**How much nickel uses up a thin silicon layer?**

Dear colleague,

Your stack is a nickel film on a silicon layer of thickness 20 nm, which lies on an inert insulator. I treat it as a model: both layers are dense, flat and of equal, fixed area, and the one reaction

$$\mathrm{Ni + Si \rightarrow NiSi}$$

runs irreversibly until a reactant is exhausted. The molar volumes are assumed: $V_{\mathrm{Ni}}$ = 6.5 cm³/mol and $V_{\mathrm{Si}}$ = 12 cm³/mol. The numbers below therefore belong to this model.

**Wrong attempt**

The argument in this section is wrong. The reaction takes one mole of Ni per mole of Si, so at joint exhaustion the initial amounts per area satisfy

$$\frac{n_{\mathrm{Ni}}}{n_{\mathrm{Si}}}=1. \tag{1}$$

Hence the thicknesses satisfy

$$\frac{h_{\mathrm{Ni}}}{h_{\mathrm{Si}}}=1, \tag{2}$$

and 20 nm of nickel consumes the silicon with neither reactant left over.

**The symptom**

Count the moles in that stack. The nickel film holds 0.00308 mol/m², the silicon layer 0.00167 mol/m². These amounts are unequal, so the stack violates (1), the condition from which it was designed.

**The faulty line**

Line (1) is right; line (2) is the fault. It uses a mole ratio as a thickness ratio. A layer of thickness $h$ and molar volume $V$ holds $n=h/V$ moles per area, so (2) follows from (1) only if the two molar volumes are equal.

**Mended derivation**

Let the reaction consume $a$ moles of film A and $b$ moles of layer B per mole of reaction, and let $\xi$ be its extent per area. The remaining thicknesses are

$$h_A-aV_A\,\xi,\qquad h_B-bV_B\,\xi .$$

They reach zero at

$$\xi_A=\frac{h_A}{aV_A},\qquad \xi_B=\frac{h_B}{bV_B},$$

and the reaction stops at the smaller of the two. Both reactants are just exhausted when $\xi_A=\xi_B$, that is, when

$$\boxed{\frac{h_A}{h_B}=r,\qquad r=\frac{aV_A}{bV_B}}$$

- If $h_A/h_B>r$, then B runs out first and A survives with thickness $h_A-r\,h_B$.
- If $h_A/h_B<r$, then A runs out first and B survives with thickness $h_B-h_A/r$.

**Size of the error**

For NiSi, $a=b=1$, so $r=V_{\mathrm{Ni}}/V_{\mathrm{Si}}$ = 0.542. Your silicon layer needs 10.8 nm of nickel. The wrong rule asks for 20 nm, too much by a factor of 1.85. It leaves 9.17 nm of nickel unreacted, which is 45.8 % of the film deposited.

The slip can also name the wrong survivor. Take a nickel film of 15 nm on the same silicon. Rule (2) calls it too thin and predicts leftover silicon. Yet its thickness ratio, 0.750, exceeds $r$, so the silicon is consumed completely and 4.17 nm of nickel remains.

Which reactant survives, and how much of it, as the nickel film is made thicker? The plot shows the remaining thickness of each for your silicon layer of 20 nm and the assumed molar volumes. Both reach zero together at 10.8 nm of nickel; between there and the 20 nm of rule (2), that rule predicts leftover silicon, but the survivor is nickel.

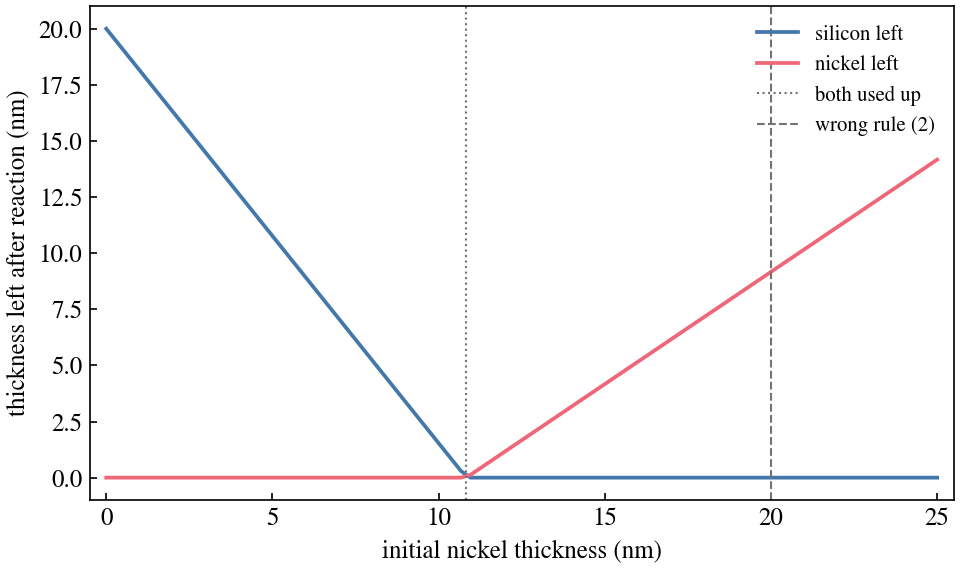

